# Appendix A. Series resistance and the curvature jump at zero drain bias

The drain current $I=gV/(1+|V|/V_0)$ of a symmetric transistor has a second derivative that jumps by $4g/V_0$ in magnitude at $V=0$. This result assumes that the whole applied voltage $V$ falls across the channel. With a resistance $R$ in series, the jump is multiplied by $(1+gR)^{-3}$, so that its first relative correction is $-3gR$. This appendix derives that factor, carries it over to the intermodulation of a passive mixer switch, and evaluates it for a model silicon CMOS switch.

## A.1 The channel equation

Take an n-channel transistor of width $W$ and length $L$. The coordinate $y$ runs from the source end of the channel, $y=0$, to the drain end, $y=L$, and $\psi(y)$ is the channel potential. The current $I$ is positive when it enters the drain. The premises are as follows.

1. The mobile charge per area has the magnitude $Q=C_{\rm ox}(V_G-V_T-\psi)>0$, where $V_G$ is the gate potential and the gate capacitance per area $C_{\rm ox}$ and the threshold $V_T$ are constants.
2. The current is a drift current. In a field of magnitude $E=|d\psi/dy|$ the electron speed is $\mu E/(1+\mu E/v_s)$, with constant mobility $\mu$ and saturation velocity $v_s$.
3. The device is quasi-static and draws no gate or substrate current, so $I$ is the same at every $y$.
4. The terminals are driven to $V_S=V_M-V/2$ and $V_D=V_M+V/2$. The overdrive referred to their midpoint, $U=V_G-V_T-V_M>0$, is held fixed while $V$ varies.

Premises 1 and 2 give

$$
I\left(1+\frac{\mu}{v_s}\left|\frac{d\psi}{dy}\right|\right)=W\mu C_{\rm ox}\,(V_G-V_T-\psi)\,\frac{d\psi}{dy}. \tag{A1}
$$

Because $Q$ is positive and $I$ is constant, $d\psi/dy$ has the sign of $I$ along the whole channel. The integral of $|d\psi/dy|$ is therefore the magnitude of the integral of $d\psi/dy$. Define the channel voltage and the channel midpoint by

$$
V_c=\psi(L)-\psi(0),\qquad \psi_m=\tfrac12\left[\psi(L)+\psi(0)\right].
$$

Integration of (A1) from $0$ to $L$ then yields

$$
I=\frac{\mu C_{\rm ox}W}{L}\,(V_G-V_T-\psi_m)\,\frac{V_c}{1+|V_c|/V_0},\qquad V_0=\frac{v_sL}{\mu}. \tag{A2}
$$

Equation (A2) relates the current to the potentials at the two ends of the channel. The terminal potentials have not yet been used.

## A.2 Where the assumption enters

The assumption under study is that no voltage is lost between the terminals and the channel: $\psi(0)=V_S$ and $\psi(L)=V_D$. It enters through the limits of the integration, and it does two things in (A2). It sets $\psi_m=V_M$, which makes the prefactor independent of the current, and it sets $V_c=V$. The outcome is

$$
I=\frac{gV}{1+|V|/V_0},\qquad g=\frac{\mu C_{\rm ox}WU}{L}. \tag{A3}
$$

Exchanging source and drain reverses $V$ and $I$ and leaves $U$ unchanged, so the current of a symmetric device is odd in $V$, as (A3) is. With primes denoting derivatives with respect to $V$, one finds for $V\neq0$

$$
I'=\frac{g}{(1+|V|/V_0)^2},\qquad I''=-\frac{2g}{V_0}\,\frac{\operatorname{sgn}V}{(1+|V|/V_0)^3}.
$$

The slope is continuous at the origin, where it equals $g$. The second derivative, called the curvature here, is odd and has nonzero one-sided limits. Define its jump as $\Delta=I''(0^+)-I''(0^-)$. Without series resistance it is

$$
\Delta_0=-\frac{4g}{V_0}. \tag{A4}
$$

The jump comes from the term $-gV|V|/V_0$ in the expansion of (A3). This term is odd, so it respects the exchange symmetry, but it is not twice differentiable at zero.

Call (A3), written for the channel voltage $V_c$, the absolute-value model. A second compact model, the square-root model, is defined by replacing its denominator:

$$
I=\frac{gV_c}{\sqrt{1+(V_c/V_0)^2}}. \tag{A5}
$$

It has the same slope $g$ at the origin. Being odd and analytic there, it has a continuous curvature that passes through zero, and hence no jump.

The range of the absolute-value model follows from premise 2. The electron speed stays below $v_s$, so (A1) can be solved for a finite field provided $|I|<Wv_sQ$ at every point. For $\psi_m=V_M$ the smallest charge is $C_{\rm ox}(U-|V_c|/2)$, at the end with the higher potential. Since $gV_0=Wv_sC_{\rm ox}U$, the condition becomes

$$
|V_c|\left(1+\frac{|V_c|}{V_0}\right)<2U. \tag{A6}
$$

## A.3 The jump with series resistance

### Equal resistances on the two sides

Now drop the assumption. Place constant, linear resistances $R_S$ and $R_D$ between the terminals and the channel, with the sum $R=R_S+R_D$. The ends of the channel lie at $\psi(0)=V_S+R_SI$ and $\psi(L)=V_D-R_DI$, so that

$$
V_c=V-RI,\qquad \psi_m=V_M+\tfrac12(R_S-R_D)I. \tag{A7}
$$

For $R_S=R_D$ the midpoint does not move. The device keeps its exchange symmetry, $g$ keeps its value, and the resistance acts through $V_c=V-RI$ alone. Since $I$ has the sign of $V_c$, it follows that $|V_c|\le|V|$, and (A6) is met whenever $V$ itself satisfies it.

Introduce the dimensionless quantities

$$
x=\frac{V}{V_0},\qquad j=\frac{I}{gV_0},\qquad r=gR,\qquad a=1+r.
$$

The parameter $r$ is the series resistance divided by the zero-bias resistance $1/g$ of the channel. Solving the absolute-value model for the channel voltage gives $V_c/V_0=j/(1-|j|)$. Adding the drop across the resistances gives

$$
x=\frac{j}{1-|j|}+rj. \tag{A8}
$$

The right side is odd and strictly increasing on $-1<j<1$, and it takes every real value. The current is therefore a unique, odd function of $V$. For $x>0$, (A8) is the quadratic equation $rj^2-(a+x)j+x=0$. The root that vanishes with $x$, continued to negative $x$ as an odd function, is

$$
j=\frac{2x}{a+|x|+\sqrt{(a+|x|)^2-4r|x|}}. \tag{A9}
$$

To find its behaviour near the origin, expand (A8) as $x=aj+j|j|+j^3+O(j^4)$ and insert $j=c_1x+c_2x|x|+c_3x^3+O(x^4)$. Equating the first three orders gives

$$
ac_1=1,\qquad ac_2+c_1^2=0,\qquad ac_3+2c_1c_2+c_1^3=0.
$$

Hence $c_1=1/a$, $c_2=-1/a^3$ and $c_3=(2-a)/a^5=(1-r)/a^5$. In the original variables,

$$
I=\frac{g}{a}\,V-\frac{g}{a^3V_0}\,V|V|+\frac{(1-r)\,g}{a^5V_0^2}\,V^3+O(V^4). \tag{A10}
$$

The second derivative of $V|V|$ is $2\operatorname{sgn}V$, and the higher terms contribute nothing to the curvature at the origin. The jump seen at the terminals is thus

$$
\boxed{\;\Delta=-\frac{4g}{V_0\,(1+gR)^3}\;} \tag{A11}
$$

It is smaller in magnitude than $\Delta_0$ for $R>0$, and it is nonzero for every finite $R$.

The three powers of $a$ can be traced separately. To second order the channel obeys $I=gV_c-gV_c|V_c|/V_0$. Putting $V_c=V-RI$ into the linear term turns this into $aI=gV-gV_c|V_c|/V_0$. In the quadratic term the lowest-order value $V_c=V/a$ suffices, and this voltage division supplies two powers. The third is the factor $a$ on the left: the nonlinear part of the current also flows through $R$, and the voltage it drops there opposes it.

### The first correction and its remainder

Separating the term linear in $r$ from (A11) gives the identity

$$
\frac{\Delta}{\Delta_0}=1-3r+\frac{r^2\,(6+8r+3r^2)}{(1+r)^3}. \tag{A12}
$$

The first correction to the jump is therefore

$$
\Delta-\Delta_0=\frac{12g^2R}{V_0}+O(R^2),
$$

a relative change of $-3gR$. This is three times the first relative change $-gR$ of the terminal conductance $g/a$.

For $r>0$ the last term of (A12) is positive. It is less than $6r^2$, because $6(1+r)^3$ exceeds $6+8r+3r^2$. The linear correction thus overstates the reduction of the jump, by less than the fraction $2r$ of its own size. For $r>1/3$ the truncation $1-3r$ is negative and gives the jump the wrong sign, whereas (A11) holds for all $r\ge0$.

### Absorbing the resistance into the parameters

The form (A3) reproduces both the slope and the jump of (A10) if its parameters are replaced by

$$
g^*=\frac{g}{a},\qquad V_0^*=a^2V_0. \tag{A13}
$$

The two functions then first differ in the cubic term, where the rescaled form has $1$ in place of $1-r$. If $g$ is replaced by $g^*$ and $V_0$ is left at $v_sL/\mu$, the on-resistance is right but the jump is too large by the factor $a^2$.

### Unequal resistances

For $R_S\neq R_D$, the second relation in (A7) multiplies the overdrive in (A2) by $1-\delta j$, where

$$
\delta=\frac{gV_0\,(R_S-R_D)}{2U}.
$$

Solving (A2) for the channel voltage near the origin and adding the resistive drop now gives

$$
x=\frac{j}{1-\delta j-|j|}+rj=aj+\delta j^2+j|j|+O(j^3).
$$

The inverse is $j=x/a-(\delta x^2+x|x|)/a^3+O(x^3)$, and the one-sided curvatures are

$$
I''(0^\pm)=-\frac{2g}{a^3V_0}\,(\delta\pm1).
$$

The current is no longer odd. The imbalance shifts both limits by the same amount, however, so their difference is still (A11). The jump depends on the sum $R_S+R_D$ and not on how it is divided. Equal resistances are taken from here on.

## A.4 The square-root model with series resistance

Solving (A5) for the channel voltage and adding the resistive drop gives

$$
x=\frac{j}{\sqrt{1-j^2}}+rj=aj+\tfrac12j^3+O(j^5).
$$

The right side is odd and analytic at $j=0$, with the nonzero slope $a$. By the inverse function theorem, $j(x)$ is also odd and analytic at the origin. Inversion to third order gives

$$
I=\frac{g}{a}\,V-\frac{g}{2a^4V_0^2}\,V^3+O(V^5). \tag{A14}
$$

The square-root denominator therefore removes the jump for every $R\ge0$: this part of the result does not need the assumption. The resistance multiplies the leading nonlinear term by $a^{-4}$, a first relative correction of $-4r$.

## A.5 Intermodulation in a passive mixer switch

Model one switch of a passive mixer as follows. A local oscillator of angular frequency $\omega_L$ drives the gate with an ideal square wave. For half of each period the switch conducts with the overdrive $U$, and for the other half it carries no current. The signal is applied symmetrically, as in premise 4. The current is then $s(t)\,I(V(t))$, with the switching function

$$
s(t)=\frac12+\frac{2}{\pi}\cos\omega_Lt-\frac{2}{3\pi}\cos3\omega_Lt+\dots
$$

A spectral line of $I(V(t))$ at $\omega$ is converted to $|\omega-\omega_L|$ with its amplitude multiplied by $1/\pi$. Let the signal consist of two tones of equal amplitude $A$,

$$
V=A(\cos\omega_1t+\cos\omega_2t)=A\,(2\cos\theta\cos\phi),
$$

where $\theta=(\omega_1+\omega_2)t/2$ and $\phi=(\omega_1-\omega_2)t/2$. Take $\omega_1$, $\omega_2$ and $\omega_L$ to be rationally independent, so that distinct mixing products do not coincide. The wanted line at $\omega_1$ has the phase $\theta+\phi$, and the third-order intermodulation line at $2\omega_1-\omega_2$ has the phase $\theta+3\phi$. Both are converted with the factor $1/\pi$, so their ratio is the same before and after conversion.

For an odd function $I(V)$, the signed amplitude of the line $\cos(\theta+n\phi)$ with odd $n$ is

$$
I_n=\frac{8}{\pi^2}\int_0^{\pi/2}\!\!\int_0^{\pi/2}I\big(A\,(2\cos\theta\cos\phi)\big)\,\cos\theta\,\cos n\phi\;d\theta\,d\phi. \tag{A15}
$$

Each term of (A10) and (A14) factorises into a function of $\theta$ and a function of $\phi$. The required Fourier series are

$$
\cos\theta\,|\cos\theta|=\frac{8}{3\pi}\cos\theta+\frac{8}{15\pi}\cos3\theta+\dots,\qquad \cos^3\theta=\frac34\cos\theta+\frac14\cos3\theta.
$$

A product $\cos\theta\cos n\phi$ puts half its amplitude into the line $\cos(\theta+n\phi)$, which leads to these contributions:

| Term | Amplitude at $\omega_1$ | Amplitude at $2\omega_1-\omega_2$ |
|---|---|---|
| $V$ | $A$ | $0$ |
| $V\lvert V\rvert$ | $\frac{128}{9\pi^2}A^2$ | $\frac{128}{45\pi^2}A^2$ |
| $V^3$ | $\frac{9}{4}A^3$ | $\frac{3}{4}A^3$ |

For the absolute-value model, put $z=A/(a^2V_0)$. Equation (A10) then gives

$$
I_1=\frac{gA}{a}\left[1-\frac{128}{9\pi^2}z+O(z^2)\right],\qquad
I_3=-\frac{gA}{a}\left[\frac{128}{45\pi^2}z-\frac34(1-r)z^2+O(z^3)\right].
$$

The leading term of $I_3$ equals $\frac{32}{45\pi^2}A^2\Delta$. The intermodulation line is thus proportional to the curvature jump, carries the same factor $a^{-3}$, and grows as the square of the tone amplitude. The intermodulation ratio $D=|I_3/I_1|$ is

$$
D_{\rm abs}=\frac{128}{45\pi^2}\,\frac{A}{a^2V_0}\left[1+\kappa z+O(z^2)\right],\qquad \kappa=\frac{128}{9\pi^2}-\frac{135\pi^2}{512}(1-r). \tag{A16}
$$

In the square-root model the intermodulation line comes from the cubic term of (A14) and grows as $A^3$. To leading order in $A$,

$$
D_{\rm sqrt}=\frac38\,\frac{A^2}{a^3V_0^2}. \tag{A17}
$$

At fixed applied amplitude, the first relative corrections to the leading terms of these ratios are $-2r$ and $-3r$, respectively. Part of this reduction goes with a smaller signal current. At fixed signal current the amplitude is $A=aI_1/g$ to leading order, and both ratios then fall as $1/a$.

The disagreement between the two models is measured by the quotient of the leading terms,

$$
\frac{D_{\rm abs}}{D_{\rm sqrt}}=\frac{1024}{135\pi^2}\,\frac{aV_0}{A}. \tag{A18}
$$

It grows without bound as $A\to0$, and at fixed $A$ series resistance increases it by the factor $a$.

## A.6 Size of the correction in a model silicon switch

Consider an n-channel switch of a silicon CMOS mixer with the assumed parameters below. All the results that follow belong to this model.

| Assumed parameter | Value |
|---|---|
| Mobility $\mu$ | 300 cm²/(V s) |
| Saturation velocity $v_s$ | 10⁷ cm/s |
| Gate capacitance per area $C_{\rm ox}$ | 0.01 F/m² |
| Channel length $L$ | 150 nm |
| Channel width $W$ | 20 µm |
| On-state overdrive $U$ | 0.5 V |
| Contact and access resistance times width, both sides together, $\rho=RW$ | 200 Ω µm |

These values give $g$ = 20 mS, $V_0$ = 0.500 V and $R$ = 10 Ω, so that $r$ = 0.200.

Without the resistance, the jump has the magnitude 160 mA/V². The first correction changes it by −60 %. The full expression (A11) gives 92.6 mA/V², a change of −42.1 %. The difference of 17.9 percentage points is the remainder in (A12), which is bounded by $6r^2$, or 24 points. The terminal conductance falls by 16.7 %.

The voltage scale that reproduces the terminal jump is $V_0^*$ = 0.720 V. A model that absorbs the resistance into $g$ and keeps $V_0$ overstates the jump by 44 %.

With $R=\rho/W$, the width cancels from the expansion parameter:

$$
r=\frac{\mu C_{\rm ox}U\rho}{L}.
$$

Widening the switch therefore leaves the relative correction from its contacts unchanged, while shortening the channel increases it. The next table takes four assumed lengths with the other parameters fixed. Each jump is referred to that of the resistance-free device of the same length.

| $L$ (nm) | $r$ | First order, $1-3r$ | Full factor, $(1+r)^{-3}$ |
|---|---|---|---|
| 600 | 0.050 | 0.850 | 0.864 |
| 300 | 0.100 | 0.700 | 0.751 |
| 150 | 0.200 | 0.400 | 0.579 |
| 75 | 0.400 | -0.200 | 0.364 |

The shortest channel has $r>1/3$, where the first-order factor has the wrong sign.

The relative jump $\Delta/\Delta_0$ is plotted against $r=gR$ at fixed $g$ and $V_0$, with the switch of length 150 nm marked at $r$ = 0.200. The first-order line $1-3r$ is tangent to the full factor $(1+r)^{-3}$ at $r=0$, but falls below it and crosses zero at $r=1/3$, while the full factor stays positive. Absorbing the resistance into $g$ alone gives $(1+r)^{-1}$, which errs in the opposite direction and overstates the jump for every $r>0$.

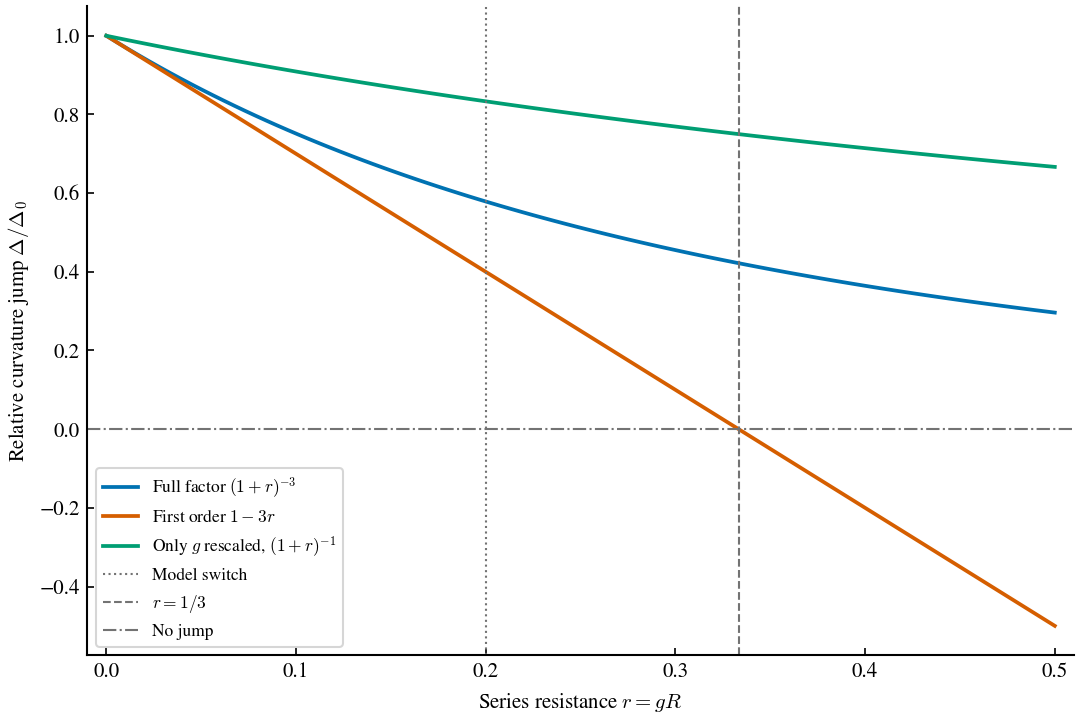

Return to $L$ = 150 nm and apply two tones of amplitude $A$ = 10 mV each. At the peak voltage of 20 mV, the left side of (A6) is at most 20.8 mV, against $2U$ = 1 V, so the signal stays within the range of the model.

The derivation of (A11) applies to any linear resistance in the current path. A resistance of the signal source, divided equally between the two sides, can therefore be added to $R$, with $V$ then denoting the open-circuit voltage of the source. The last column below includes an assumed source resistance of 50 Ω. The signal current and the ratios are the leading terms in $A$, and the ratios are given in decibels as $20\log_{10}D$.

| Quantity | No resistance | Contacts | Contacts and source |
|---|---|---|---|
| $r$ | 0 | 0.200 | 1.20 |
| $\lvert\Delta\rvert$ (mA/V²) | 160 | 92.6 | 15.0 |
| Converted signal $gA/(\pi a)$ (µA) | 63.7 | 53.1 | 28.9 |
| $D_{\rm abs}$ (dB) | -44.8 | -48.0 | -58.5 |
| $D_{\rm sqrt}$ (dB) | -76.5 | -81.2 | -97.0 |
| $D_{\rm abs}/D_{\rm sqrt}$ (dB) | 31.7 | 33.3 | 38.5 |

For the switch with contacts, the amplitude correction $\kappa z$ in (A16) is −0.89 %. Including it moves $D_{\rm abs}$ from -47.95 dB to -48.03 dB. Numerical integration of (A15) with the closed-form current (A9) gives -48.03 dB. At this amplitude the finite-amplitude correction is less than a tenth of the change in $D_{\rm abs}$ caused by the contacts.

In the model mixer, the contacts lower the intermodulation ratio of the absolute-value model by 3.2 dB and that of the square-root model by 4.8 dB. They reduce the curvature jump to 57.9 % of its resistance-free value, while widening the gap between the two models by 1.6 dB.